\section{Limits and scaling of the front lead between two mould cavities}

\subsection{Model and conventions}

A die and its paddle divide the mould of a thin small-outline package into an upper cavity of height $h_1$ and a lower cavity of height $h_2<h_1$. Both have length $L_c$ and width $W$, and both are filled from one gate. The front in cavity $i$ stands at a distance $L_i(t)$ from the entrance. The gap ratio, the front ratio and the lead are
\begin{equation}
r=\frac{h_1}{h_2}>1,\qquad R=\frac{L_1}{L_2},\qquad \Delta=L_1-L_2 .
\end{equation}
The compound is incompressible and isothermal. The magnitudes $\tau$ of its shear stress and $\dot\gamma$ of its shear rate obey a power law of index $n>0$,
\begin{equation}
\tau=\tau_0\left(\frac{\dot\gamma}{\dot\gamma_0}\right)^{n},\qquad m=\frac1n,\qquad q=1+m ,
\end{equation}
where $\tau_0$ is the stress at the reference rate $\dot\gamma_0$.

The base model has four further premises. Each cavity is a uniform slit with $W\gg h_i$, and no compound passes from one to the other. The lubrication equations, whose condition is $L_i\gg h_i$, are applied from the start, without inertia, gravity, wall slip or surface tension. Both entrances are at the same gauge pressure $P(t)\ge0$, and the air ahead of the fronts is vented at zero gauge pressure. Both cavities are empty at $t=0$, and a front stops when it reaches $L_c$.

\subsection{The front law}

In a slit of height $h$ filled to a length $L$, the pressure gradient has magnitude $P/L$. A force balance gives the stress $Py/L$ at a distance $y$ from the midplane, so the wall stress is $\tau_w=Ph/(2L)$. The velocity vanishes at the wall, and an integration by parts turns its mean over the gap into
\begin{equation}\label{eq:mean}
U=\frac2h\int_0^{h/2}y\,\dot\gamma\,dy=c\,h\,\dot\gamma_w,\qquad c=\frac{1}{2(m+2)},
\end{equation}
with the wall shear rate $\dot\gamma_w=\dot\gamma_0(\tau_w/\tau_0)^m$. Conservation of volume makes the front advance at the mean velocity, $dL/dt=U$. For the reduced length $\lambda_i=L_i/h_i$ this reads
\begin{equation}\label{eq:ode}
\frac{d\lambda_i}{dt}=c\,\dot\gamma_0\left(\frac{P(t)}{2\tau_0\lambda_i}\right)^{m},
\end{equation}
in which the height no longer appears. Separation of variables with $\lambda_i(0)=0$ gives $\lambda_1=\lambda_2=\Lambda$, where
\begin{equation}\label{eq:Lambda}
\Lambda(t)^q=q\,c\,\dot\gamma_0\int_0^t\left(\frac{P(t')}{2\tau_0}\right)^{m}dt' .
\end{equation}
Until the upper front reaches $L_c$, therefore,
\begin{equation}\label{eq:law}
R=\frac{L_1}{L_2}=\frac{h_1}{h_2},\qquad \Delta=\left(1-\frac1r\right)L_1 ,
\end{equation}
whatever the index and the pressure history. The two cavities have the same wall stress at each instant. Their front speeds are in the ratio $r$ and their flow rates in the ratio $r^2$. A runner shared by both cavities changes $P(t)$ and leaves Eq.~\eqref{eq:law} intact.

\subsection{Dimensional analysis}

Let the pressure history be an amplitude $P$ times a fixed function of $\dot\gamma_0t$. The length of one front then depends on $h$, $t$, $P$, $\tau_0$, $\dot\gamma_0$ and $n$. With length, time and stress as independent dimensions, Buckingham's theorem gives
\begin{equation}\label{eq:groups}
\frac Lh=f(A,B,n),\qquad A=\frac{P}{2\tau_0},\qquad B=\dot\gamma_0t .
\end{equation}
No length can be formed from stresses and times, so $h$ enters none of the arguments of $f$. The two cavities share $A$, $B$ and $n$, and Eq.~\eqref{eq:law} follows without the form of $f$.

The result extends to any flow curve in which $\dot\gamma$ is a non-decreasing function of $\tau$, including one with a yield stress. The integral in Eq.~\eqref{eq:mean} then gives
\begin{equation}
\frac{d\lambda_i}{dt}=F\!\left(\frac{P}{2\lambda_i}\right),\qquad F(\tau_w)=\frac12\int_0^1s\,\dot\gamma(s\tau_w)\,ds .
\end{equation}
Since $F$ is non-decreasing, the cavity with the larger $\lambda_i$ cannot have the larger $d\lambda_i/dt$. Hence $(\lambda_1-\lambda_2)^2$ cannot grow, and it remains zero if it starts from zero.

By Eq.~\eqref{eq:groups}, as long as the two cavities share $A$, $B$, $n$ and the form of the pressure history, a departure from $R=r$ requires a second length. The following subsections supply one in turn: an initial filled length, a gate length, a slip length, a wetting tension divided by the pressure, and the length of a closed cavity. Each changes the stated premise and keeps the others, and $\Lambda$ continues to denote the function in Eq.~\eqref{eq:Lambda}. For each of these mechanisms the crossover is defined as the point at which $R$ equals the geometric mean of its two limits.

\subsection{Limits of the index and of the gap ratio}

At constant pressure Eq.~\eqref{eq:Lambda} becomes
\begin{equation}\label{eq:const}
\Lambda=A^{1/(1+n)}\left[\frac{(1+n)B}{2(1+2n)}\right]^{n/(1+n)} .
\end{equation}
This is a weighted geometric mean of a pressure group and a time group, with equal weights at $n=1$. Expanding $\ln\Lambda$ in $n$ or in $1/n$ at fixed $A$ and $B$ gives
\begin{equation}
\Lambda=\begin{cases}
A\left[1+n\ln\dfrac{B}{2A}+O(n^2)\right], & n\to0,\\[2ex]
\dfrac B4\left[1+\dfrac1n\left(\dfrac12+\ln\dfrac{4A}{B}\right)+O(n^{-2})\right], & n\to\infty .
\end{cases}
\end{equation}
In the first limit the front stands where the wall stress equals $\tau_0$, and time enters through the logarithmic correction. In the second the front moves at the speed $h\dot\gamma_0/4$, and pressure enters through the correction. Both lengths are proportional to $h$.

The fill times at constant pressure follow from $\Lambda=L_c/h_i$:
\begin{equation}\label{eq:times}
t_i=\frac{(L_c/h_i)^q}{q\,c\,\dot\gamma_0A^m},\qquad \frac{t_2}{t_1}=r^{1+1/n}.
\end{equation}
The time ratio thus depends on the index although the length ratio does not. It is $r[1+(\ln r)/n+\dots]$ for $n\gg\ln r$ and grows exponentially in $1/n$ for $n\ll\ln r$.

If the total flow rate $Q$ is held constant instead, then $Q=W(h_1^2+h_2^2)\,d\Lambda/dt$ while both fronts move. The wall stress is constant by Eq.~\eqref{eq:ode}, and $P$ rises linearly in time. The filled volume is $WL_c(h_1+h_2/r)$ at $t_1$ and $WL_c(h_1+h_2)$ at $t_2$, so
\begin{equation}\label{eq:Q}
\frac{t_2}{t_1}=1+\frac{r-1}{r^2+1}.
\end{equation}
This ratio behaves as $1+(r-1)/2$ for nearly equal gaps and as $1+1/r$ for large $r$, with a maximum between them at $r=1+\sqrt2$. Under either control the lead at $t_1$ is $L_c(1-1/r)$. It is $L_c[(r-1)-(r-1)^2+\dots]$ near $r=1$, passes half the cavity length at $r=2$, and tends to $L_c$ for large $r$.

The package considered here has $h_1=0.3$~mm and $h_2=0.2$~mm, so $r=1.5$. The assumed model parameters are $L_c=10$~mm, $n=0.6$, $\tau_0=10$~kPa at $\dot\gamma_0=100$~s$^{-1}$, and a constant pressure $P=0.5$~MPa. All numbers below belong to this model. The upper cavity fills at $t_1=1.48$~s, when the lower front stands at $6.67$~mm and the lead is $3.33$~mm. The lower cavity fills at $t_2=4.37$~s, so $t_2/t_1=2.95$. At constant flow rate Eq.~\eqref{eq:Q} gives $t_2/t_1=1.15$.

\subsection{Initial filled length}

Let both cavities be filled to a length $L_0$ at $t=0$. Equation~\eqref{eq:ode} integrates to $L_i^q=L_0^q+(h_i\Lambda)^q$. Eliminating $\Lambda$ gives
\begin{equation}\label{eq:head}
R=r\left[1+(r^q-1)\left(\frac{L_0}{L_1}\right)^q\right]^{-1/q}
\end{equation}
for any pressure history. Its two regimes are
\begin{equation}\label{eq:headlim}
R\simeq\begin{cases}
1+(1-r^{-q})\dfrac{L_1-L_0}{L_0}, & L_1-L_0\ll L_0,\\[2ex]
r\left[1-\dfrac{r^q-1}{q}\left(\dfrac{L_0}{L_1}\right)^q\right], & L_1\gg rL_0 .
\end{cases}
\end{equation}
While the lengths are equal the pressure gradients are equal, and the speeds are in the ratio $r^q$. The growing lead lowers the gradient in the upper cavity relative to that in the lower, and the speed ratio falls towards $r$. The effect of the initial condition on $R$ decays as $L_1^{-q}$.

The crossover $R=\sqrt r$ lies at $L_1=L_0(1+r^{q/2})^{1/q}$. For an assumed $L_0=1$~mm this is $L_1=1.45$~mm.

\subsection{Separate gate resistances}

Let each cavity be fed through its own gate slit of height $g$, length $\ell$ and width $W$. The gates are full at $t=0$, the pressure $P$ acts upstream of both, and the junctions add no loss. By Eq.~\eqref{eq:mean} the pressure drop along cavity $i$ is $2\tau_0\lambda_i[U_i/(ch_i\dot\gamma_0)]^n$. The mean velocity in its gate is $U_ih_i/g$. The same slit formula therefore gives a gate drop of the same form, with $\lambda_i$ replaced by
\begin{equation}
a_i=\frac{\ell}{g}\left(\frac{h_i}{g}\right)^{2n}.
\end{equation}
The two drops add, so $\lambda_i+a_i$ replaces $\lambda_i$ on the right of Eq.~\eqref{eq:ode}, and
\begin{equation}\label{eq:gate}
\lambda_i=\left(\Lambda^q+a_i^q\right)^{1/q}-a_i,\qquad R=r\,\frac{\lambda_1}{\lambda_2}.
\end{equation}
For $\Lambda\gg a_1$ the expansion $\lambda_i=\Lambda-a_i+O(a_i^q/\Lambda^m)$ gives
\begin{equation}\label{eq:gatesmall}
R\simeq r\left[1-\frac{a_1-a_2}{\Lambda}\right].
\end{equation}
This correction decays as the first power of the filled length, more slowly than that of Eq.~\eqref{eq:headlim}, since $q>1$.

For $\Lambda\ll a_2$ the binomial series gives
\begin{equation}
\lambda_i\simeq\frac{\Lambda^q}{q\,a_i^m}\left[1-\frac{m}{2q}\left(\frac{\Lambda}{a_i}\right)^q\right].
\end{equation}
Because $(a_2/a_1)^m=r^{-2}$, the front ratio becomes
\begin{equation}
R\simeq\frac1r\left[1+\frac{m}{2q}\,\Lambda^q\left(a_2^{-q}-a_1^{-q}\right)\right].
\end{equation}
The order of the fronts is reversed in this regime. Identical gates that carry the whole pressure drop pass equal volumes, and an equal volume reaches farther in the thinner cavity.

The limits $r$ and $1/r$ have the geometric mean $1$, so the crossover is the length $L_*$ at which the fronts are level. Equating the two values of $\Lambda^q$ from Eq.~\eqref{eq:gate} gives
\begin{equation}\label{eq:level}
\left(\frac{L_*}{h_1}+a_1\right)^q-a_1^q=\left(\frac{L_*}{h_2}+a_2\right)^q-a_2^q .
\end{equation}
This equation is homogeneous in $L_*$ and $\ell$, so $L_*$ is proportional to the gate length and independent of the pressure history. For $n=1$ its positive root is
\begin{equation}
L_*=\frac{2\ell\,h_1^2h_2^2}{g^3(h_1+h_2)}.
\end{equation}
With assumed gate dimensions $g=0.15$~mm and $\ell=1$~mm, and the model index $n=0.6$, the gate terms are $a_1=15.3$ and $a_2=9.42$. Equation~\eqref{eq:level} then gives $L_*=2.05$~mm. Gates of length $4.88$~mm would move this point to $L_c$, and the two cavities would finish filling together.

\subsection{Wall slip and capillarity}

Let the compound slip at each wall with the velocity $b\dot\gamma_w$, where the slip length $b$ is constant. Equation~\eqref{eq:mean} becomes $U=(ch+b)\dot\gamma_w$. Let the front also carry a constant wetting tension $\sigma>0$, defined as the surface tension times the cosine of the contact angle. By the Young--Laplace law the driving pressure becomes $P+2\sigma/h_i$. The two new groups are
\begin{equation}
\beta_i=\frac{b}{c\,h_i},\qquad \kappa_i=\frac{2\sigma}{Ph_i},
\end{equation}
with $\beta_2=r\beta_1$ and $\kappa_2=r\kappa_1$. At constant $P$ they multiply the right side of Eq.~\eqref{eq:ode} by a constant, and $\lambda_i^q=(1+\beta_i)(1+\kappa_i)^m\Lambda^q$. Hence
\begin{equation}\label{eq:phi}
R=r\,\Phi(\beta_1)^{1/q}\,\Phi(\kappa_1)^{m/q},\qquad \Phi(\xi)=\frac{1+\xi}{1+r\xi}.
\end{equation}
This ratio is constant in time. For $\sigma=0$ it holds for any pressure history, because $\beta_i$ does not contain $P$.

The function $\Phi$ falls monotonically from $1$ to $1/r$. Its expansions are $1-(r-1)\xi$ for small $\xi$ and $r^{-1}[1+(1-1/r)/\xi]$ for large $\xi$. Slip without capillarity therefore gives
\begin{equation}\label{eq:slip}
R\simeq\begin{cases}
r\left[1-\dfrac{n(r-1)}{n+1}\,\beta_1\right], & \beta_2\ll1,\\[2ex]
r^{1/(n+1)}\left[1+\dfrac{n(1-1/r)}{(n+1)\beta_1}\right], & \beta_1\gg1,
\end{cases}
\end{equation}
and capillarity without slip gives
\begin{equation}\label{eq:cap}
R\simeq\begin{cases}
r\left[1-\dfrac{r-1}{n+1}\,\kappa_1\right], & \kappa_2\ll1,\\[2ex]
r^{n/(n+1)}\left[1+\dfrac{1-1/r}{(n+1)\kappa_1}\right], & \kappa_1\gg1 .
\end{cases}
\end{equation}
Either mechanism makes $R$ depend on the index. The limit $\kappa_1\to\infty$ describes capillary underfill with no applied pressure, and it gives $R=\sqrt r$ for a Newtonian liquid. If both groups are large, Eq.~\eqref{eq:phi} gives $R\to1$: the wall stress is then $\sigma/L$ and the speed is $b\dot\gamma_w$, and neither contains the height.

The crossover condition $\Phi=r^{-1/2}$ has the solution $\xi=r^{-1/2}$. The crossover slip length and pressure are thus
\begin{equation}
b_\times=c\sqrt{h_1h_2},\qquad P_\times=\frac{2\sigma}{\sqrt{h_1h_2}} .
\end{equation}
For the model package $b_\times=0.0334$~mm, and an assumed $b=0.005$~mm gives $\beta_1=0.122$. An assumed $\sigma=0.03$~N/m gives $P_\times=245$~Pa, and $\kappa_1$ is $0.0400$\,\% at the model pressure. Both mechanisms lie on the weak side of their crossovers. Their strong limits would be $R=1.29$ for slip and $R=1.16$ for capillarity.

\subsection{Unvented cavities}

Let each cavity be sealed separately at its far end and contain an isothermal ideal gas, initially at the ambient absolute pressure $p_a$. Take $P$ constant and $n<1$, and write $x_i=L_i/L_c$ and $\varepsilon=p_a/P$. Boyle's law gives the gauge back pressure $p_ax_i/(1-x_i)$, so the driving pressure is multiplied by
\begin{equation}\label{eq:factor}
1-\frac{\varepsilon x_i}{1-x_i}=\frac{x_\infty-x_i}{x_\infty(1-x_i)},\qquad x_\infty=\frac{1}{1+\varepsilon}.
\end{equation}
It vanishes at the same position $x_\infty$ in both cavities. Separating variables in Eq.~\eqref{eq:ode} now gives
\begin{equation}\label{eq:G}
G(x_i)=\left(\frac{h_i\Lambda}{L_c}\right)^q,\qquad G(x)=q\int_0^x\left[\frac{s}{1-\varepsilon s/(1-s)}\right]^m ds .
\end{equation}
The fronts are therefore linked by $G(x_1)=r^qG(x_2)$, and the elapsed time is $t_1G(x_1)$, with $t_1$ the vented fill time of Eq.~\eqref{eq:times}.

For $x\ll x_\infty$ the integrand is $s^m(1+m\varepsilon s+\dots)$, so $G^{1/q}=x[1+\varepsilon x/(2n+1)+\dots]$. Inserting $x_2\simeq x_1/r$ in the correction gives
\begin{equation}
R=r\left[1-\frac{\varepsilon\,(1-1/r)}{2n+1}\,x_1+O(x_1^2)\right].
\end{equation}
Near the stall position put $\delta_i=x_\infty-x_i$. Since $m>1$, Eq.~\eqref{eq:factor} makes the integral diverge as
\begin{equation}
G\simeq\frac{q}{m-1}\left[x_\infty^2(1-x_\infty)\right]^m\delta^{\,1-m}.
\end{equation}
Neither front reaches $x_\infty$ in a finite time. The link between the fronts gives $\delta_2/\delta_1\to r^{q/(m-1)}=r^{(1+n)/(1-n)}$, and so
\begin{equation}
R\simeq1+\left(r^{(1+n)/(1-n)}-1\right)\frac{\delta_1}{x_\infty},\qquad \delta_1\to0 .
\end{equation}
The lead vanishes in this limit, while the fraction $1-x_\infty$ of each cavity remains unfilled. The crossover $R=\sqrt r$ solves $G(x_1)=r^qG(x_1/\sqrt r)$.

For an assumed $p_a=0.1$~MPa the stall length is $8.33$~mm. The crossover occurs at $L_1=7.88$~mm after $2.00$~s, with a lead of $1.45$~mm.

\subsection{Inertial scale}

A density $\rho$ introduces the further length $t\sqrt{P/\rho}$. On the base solution at constant pressure, $L\propto t^{1/q}$ and hence $L\,dU/dt=-mU^2$. The pressure needed to decelerate the column, divided by the applied pressure, is
\begin{equation}
J=\frac{\rho L\,|dU/dt|}{P}=\frac{m\rho U^2}{P}.
\end{equation}
At a given time $J$ is larger in the upper cavity by the factor $r^2$. There $U=U_c(L_c/L_1)^m$, with $U_c=L_c/(qt_1)$, so
\begin{equation}
J=\left(\frac{L_\rho}{L_1}\right)^{2m},\qquad L_\rho=L_c\left(\frac{m\rho U_c^2}{P}\right)^{n/2}.
\end{equation}
The premise of flow without inertia requires $L_1\gg L_\rho$. An assumed $\rho=2000$~kg/m$^3$ gives $L_\rho=0.0616$~mm, with $U_c=2.53$~mm/s. This length is smaller than $h_1$, so in the model the lubrication condition $L_1\gg h_1$ already implies $J\ll1$.

\subsection{Comparison for the model package}

Table~\ref{tab:lead} compares the vented cases at the moment when the upper front reaches $L_c$, with one mechanism acting at a time. The full values come from Eqs.~\eqref{eq:head}, \eqref{eq:gate} and \eqref{eq:phi}. The expanded values come from Eq.~\eqref{eq:gatesmall} and the branches of Eqs.~\eqref{eq:headlim}, \eqref{eq:slip} and \eqref{eq:cap} that start from $R=r$.

\begin{table}[ht]
\centering
\caption{Front ratio and lead at $L_1=L_c$ for the assumed parameters, and the limit of $R$ when each mechanism dominates.}
\label{tab:lead}
\begin{tabular}{lcccc}
\hline
Case & Strong limit & $R$, full & $R$, expanded & $\Delta$ (mm)\\
\hline
Base model & -- & 1.5000 & -- & 3.333\\
Initial length & $1$ & 1.4976 & 1.4976 & 3.323\\
Separate gates & $1/r$ & 1.2947 & 1.3148 & 2.276\\
Wall slip & $r^{1/(n+1)}$ & 1.4705 & 1.4656 & 3.199\\
Capillarity & $r^{n/(n+1)}$ & 1.4998 & 1.4998 & 3.333\\
\hline
\end{tabular}
\end{table}

Each of the four mechanisms reduces the lead below $L_c(1-h_2/h_1)$. For the assumed parameters the separate gates reduce it most, followed by wall slip, the initial length and capillarity.

Only the curve for separate gates crosses $R=1$, at $L_*=2.05$~mm, when the front ratio is plotted against $L_1$ for the model package with $r=1.5$, $n=0.6$ and one mechanism at a time at its assumed parameters. The effect of the initial length $L_0=1$~mm fades much faster than that of the gates, while wall slip holds the ratio at the constant value $R=1.47$. Capillarity is omitted because its curve would be indistinguishable from the base line $R=r$.

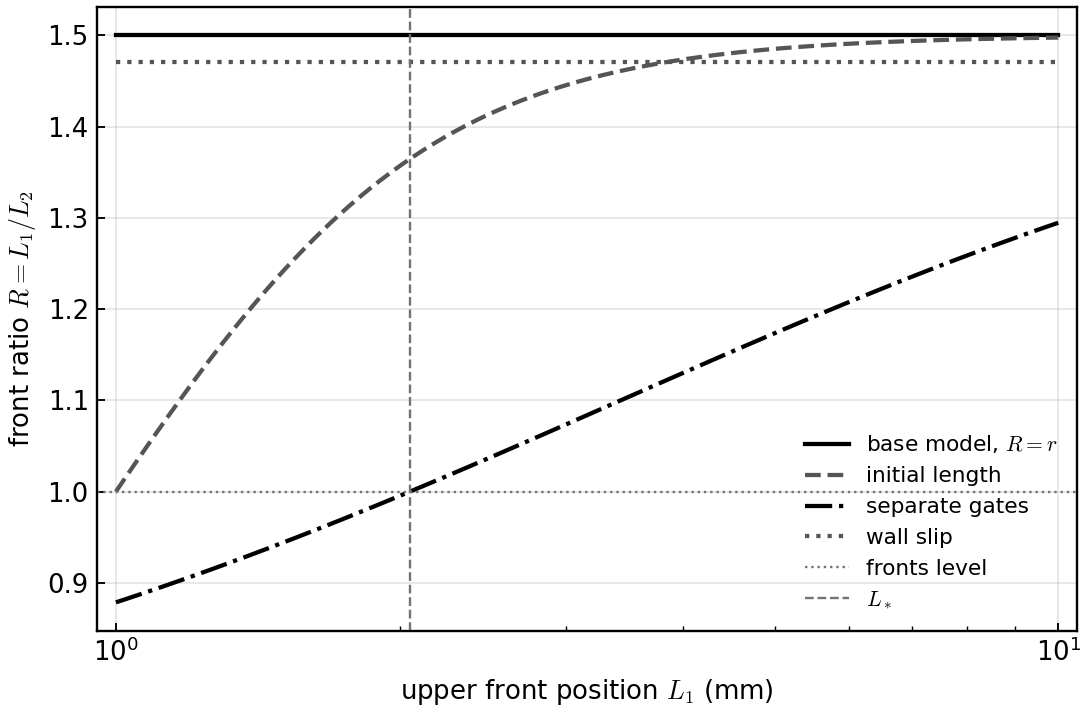

